# Reading a nonuniform film force from the shape of a disc

Dear colleague,

Your aluminium film is cooled with a radial temperature gradient, so its force per unit length varies with radius. The curvature at one radius then depends on the film force over the whole disc. Below I derive the relation that recovers the force from the curvature map, and then use it to find the temperature difference between centre and rim.

## Premises and conventions

1. The substrate is a homogeneous, isotropic, linearly elastic disc of radius $R$ and thickness $h$, with Young's modulus $E$ and Poisson ratio $\nu$. It has no thermal or other inelastic strain.
2. No external load acts on its faces or on its rim. All quantities are changes from a reference state. Because the equations are linear, a constant load such as weight drops out of these changes.
3. Slopes are small, deflections are small compared with $h$, and the fields vary over lengths long compared with $h$. Kirchhoff's linear plate kinematics then applies.
4. The film covers the disc and has thickness $h_f\ll h$. I keep leading order in $h_f/h$, so the film acts at the substrate's top face and its own bending stiffness drops out.
5. Everything is axisymmetric and regular at the centre. Inside the film's edge, the film force per unit length is the same in the radial and hoop directions, $f_r=f_\theta=f(r)$, and tension is positive.

The coordinate $z$ runs from the substrate's mid-plane towards the film, and $w(r)$ is the deflection along $z$. The curvatures and their sum are

$$\kappa_r=w'',\qquad \kappa_\theta=\frac{w'}{r},\qquad S=\kappa_r+\kappa_\theta=\frac1r\frac{d(rw')}{dr}.$$

A positive curvature makes the film side concave. The area average of $S$ is

$$S_{\rm av}=\frac{2}{R^2}\int_0^R S(r)\,r\,dr .$$

## Step 1: the moments

Kirchhoff's kinematics gives the substrate strains

$$\varepsilon_r=e_r(r)-z\kappa_r,\qquad \varepsilon_\theta=e_\theta(r)-z\kappa_\theta ,$$

where $e_r$ and $e_\theta$ are the mid-plane strains. In plane stress,

$$\sigma_r=\frac{E}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_\theta),$$

and $\sigma_\theta$ follows by exchanging the indices. I define moments per unit length as $M=-\int z\sigma\,dz$, taken over substrate and film together. The mid-plane strains multiply an odd function of $z$ and drop out of the substrate's part. The curvature terms contain $\int_{-h/2}^{h/2}z^2dz=h^3/12$. The film, at $z=h/2$, contributes $-hf/2$. Hence

$$M_r=D(\kappa_r+\nu\kappa_\theta)-\frac{hf}{2},\qquad
M_\theta=D(\kappa_\theta+\nu\kappa_r)-\frac{hf}{2},\qquad
D=\frac{Eh^3}{12(1-\nu^2)} .$$

## Step 2: equilibrium

The local force balances in the radial and vertical directions are

$$\frac{\partial(r\sigma_r)}{\partial r}-\sigma_\theta+r\frac{\partial\tau_{rz}}{\partial z}=0,\qquad
\frac{\partial(r\tau_{rz})}{\partial r}+r\frac{\partial\sigma_z}{\partial z}=0 .$$

Let $Q=\int\tau_{rz}\,dz$ through the full thickness. The outer faces carry no load, so integrating the vertical balance gives $d(rQ)/dr=0$. Thus $rQ$ is constant. It vanishes at the centre, where $Q$ is finite, and therefore $Q=0$ everywhere.

Now multiply the radial balance by $-z$ and integrate through the thickness. Integration by parts turns the last term into $rQ$, because $\tau_{rz}$ vanishes on both outer faces and is continuous at the interface. With $Q=0$,

$$\frac{d(rM_r)}{dr}-M_\theta=0 .$$

Insert the moments. The film terms give

$$-\frac h2\left[\frac{d(rf)}{dr}-f\right]=-\frac h2\,r\frac{df}{dr}.$$

For the plate terms, use $r\kappa_r=rw''$ and $r\kappa_\theta=w'$:

$$\frac{d}{dr}(rw''+\nu w')-\frac{w'}{r}-\nu w''
=rw'''+w''-\frac{w'}{r}=r\frac{dS}{dr}.$$

The terms in $\nu$ have cancelled. Equilibrium therefore reads

$$D\frac{dS}{dr}=\frac h2\frac{df}{dr}.$$

Define

$$K=\frac{2D}{h}=\frac{Eh^2}{6(1-\nu^2)} .$$

One integration gives

$$f(r)=K\,S(r)+C,$$

with a constant $C$ that the rim condition must supply.

## Step 3: the free rim

The rim carries no load, so $M_r=0$ there. The film's radial stress must fall to zero at the film's edge. In the plate model this happens in a ring of vanishing width, and $f(R)$ denotes the value just inside that ring. Since $d(rM_r)/dr=M_\theta$ stays bounded, $M_r$ does not jump across the ring. The condition just inside is therefore

$$D\left[\kappa_r(R)+\nu\kappa_\theta(R)\right]=\frac{h f(R)}{2}.$$

Divide by $h/2$ and write $\kappa_r=S-\kappa_\theta$:

$$f(R)=K\left[S(R)-(1-\nu)\kappa_\theta(R)\right].$$

The hoop curvature at the rim is fixed by the average of $S$. Since $Sr=d(rw')/dr$ and $rw'$ vanishes at the centre,

$$S_{\rm av}=\frac{2}{R^2}\,R\,w'(R)=2\kappa_\theta(R).$$

Comparing $f(R)$ with $KS(R)+C$ gives $C=-K(1-\nu)S_{\rm av}/2$, and so

$$\boxed{\,f(r)=\frac{Eh^2}{6(1-\nu^2)}\left[S(r)-\frac{1-\nu}{2}\,S_{\rm av}\right]\,}$$

The nonlocal term needs no separate area integration if you record slopes: $S_{\rm av}=2w'(R)/R$, so the slope at the rim supplies it.

## Step 4: the interface shear

Integrate the radial force balance through the film alone. Its top face is free, and at the interface the stress is $\tau_{rz}=\tau$. This gives

$$\frac{d(rf)}{dr}-f-r\tau=0\quad\Longrightarrow\quad \tau=\frac{df}{dr}=K\frac{dS}{dr}.$$

Here $\tau$ is the traction that the film exerts on the substrate, positive outwards. The substrate exerts $-\tau$ on the film. The average $S_{\rm av}$ is a constant and drops out, so the shear inside the rim follows from the local gradient of $S$.

## What the local formula does to your data

For a uniform curvature $\kappa$ we have $S=S_{\rm av}=2\kappa$, and the boxed relation becomes Stoney's formula,

$$f=K(1+\nu)\kappa=\frac{Eh^2\kappa}{6(1-\nu)} .$$

Suppose you apply this formula point by point, with $\kappa$ replaced by $S(r)/2$. You then obtain

$$f_{\rm loc}(r)=\frac{1+\nu}{2}\,K\,S(r).$$

Subtracting it from the boxed result gives

$$f(r)-f_{\rm loc}(r)=\frac{1-\nu}{2}\,K\left[S(r)-S_{\rm av}\right].$$

Two consequences follow.

- The area average of the right-hand side is zero. The local formula therefore gives the correct average force, $f_{\rm av}=\frac{1+\nu}{2}KS_{\rm av}$.
- Between any two radii, the true difference is $\Delta f=K\Delta S$, while the local formula gives $\frac{1+\nu}{2}K\Delta S$. For $0<\nu<1/2$ it understates each variation by the factor $(1+\nu)/2$.

The average also lets us invert the relation. Substituting $S_{\rm av}=2f_{\rm av}/[K(1+\nu)]$ into the boxed result gives the curvature sum that a known force produces:

$$S(r)=\frac1K\left[f(r)+\frac{1-\nu}{1+\nu}\,f_{\rm av}\right].$$

The second term shows the nonlocality directly: a change of film force anywhere on the disc that alters $f_{\rm av}$ shifts $S$ even at radii where the force itself has not changed.

## From film force to temperature

Take a uniform-temperature hold of the anneal as the reference state, and let $\theta(r)$ be the amount by which the film has cooled since then. The model assumes that the film stays elastic during this step and that its constants do not change with temperature.

The substrate has zero thermal expansion in this model. Its elastic strains are of order $f/(Eh)$, hence smaller than the film's elastic strain by a factor of order $h_f/h$ when the moduli are comparable. At leading order the film's total in-plane strain change is therefore zero. Its elastic strain must cancel the thermal contraction, which gives $\varepsilon=\alpha\theta$ in both in-plane directions, with $\alpha$ the film's linear expansion coefficient. This is what makes the film force equal-biaxial, as premise 5 requires.

I assume that every grain has its (100) plane parallel to the surface. The free top face requires

$$C_{11}\varepsilon_z+2C_{12}\varepsilon=0 .$$

The in-plane stress is then

$$\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z=B\varepsilon,\qquad
B=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

An equal-biaxial state is unchanged by rotation about the normal, so the in-plane orientation of the grains does not matter. Hence

$$f(r)=B\,\alpha\,h_f\,\theta(r).$$

Combining this with the boxed relation, the centre is warmer than the rim by

$$T(0)-T(R)=\theta(R)-\theta(0)=\frac{K\,[S(R)-S(0)]}{B\,\alpha\,h_f}.$$

## Numerical illustration

**Substrate.** The model disc has an assumed modulus of 70 GPa, an assumed Poisson ratio of 0.2 and zero thermal expansion, also assumed. Its thickness is 0.5 mm and its radius is 50 mm. These values give $K=$ 3040 N.

**Film.** The aluminium is 1000 nm thick. The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa, which give $B=$ 98.8 GPa. The compiled expansion coefficient is 23.1 ppm/K at 293 K (Kaye and Laby Online). The model uses these constants at the annealing temperature.

**Readings.** Let the curvature sum, measured as a change from the hold, be 0.055 m⁻¹ at the centre and 0.070 m⁻¹ at the rim. I assume a parabolic profile between them:

$$S(r)=S(0)+[S(R)-S(0)]\frac{r^2}{R^2}.$$

Its area average is the mean of the two readings, $S_{\rm av}=$ 0.0625 m⁻¹. Integrating $d(rw')/dr=rS$ twice gives the height of the rim above the centre,

$$w(R)-w(0)=\frac{R^2}{16}\,[3S(0)+S(R)],$$

which is 36.7 µm. This is less than a tenth of the substrate thickness, in line with premise 3.

The boxed relation and the local formula then give:

| Quantity | Nonlocal relation | Local formula |
|---|---:|---:|
| Film force at the centre (N/m) | 91.1 | 100 |
| Film force at the rim (N/m) | 137 | 128 |
| Cooling at the centre (K) | 39.9 | 43.9 |
| Cooling at the rim (K) | 59.9 | 55.9 |
| Centre minus rim temperature (K) | 20.0 | 12.0 |

Both force changes are tensile, as cooling requires. The local formula returns a temperature difference that is 0.600 times the nonlocal one, which is the factor $(1+\nu)/2$ derived above.

The plot below shows the film force from both formulas across the model disc, for the parabolic profile with $S(0)=$ 0.055 m⁻¹ and $S(R)=$ 0.070 m⁻¹. The curves cross at the average force, where $S=S_{\rm av}$, at a radius of 35.4 mm. Inside this radius the local formula gives too large a force, and outside it too small a one.

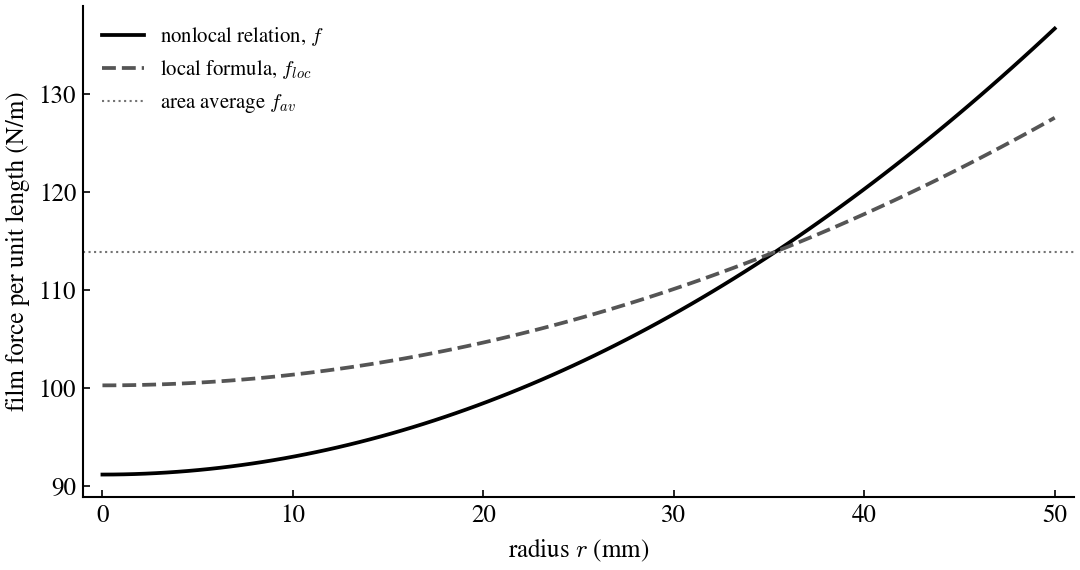

Just inside the rim, the parabolic profile gives the interface shear

$$\tau(R)=\frac{2K[S(R)-S(0)]}{R},$$

or 1.82 kPa. It is positive, so there the film pulls the substrate outwards. The temperatures and forces are results for this model disc and film. Within it, the centre is 20.0 K warmer than the rim.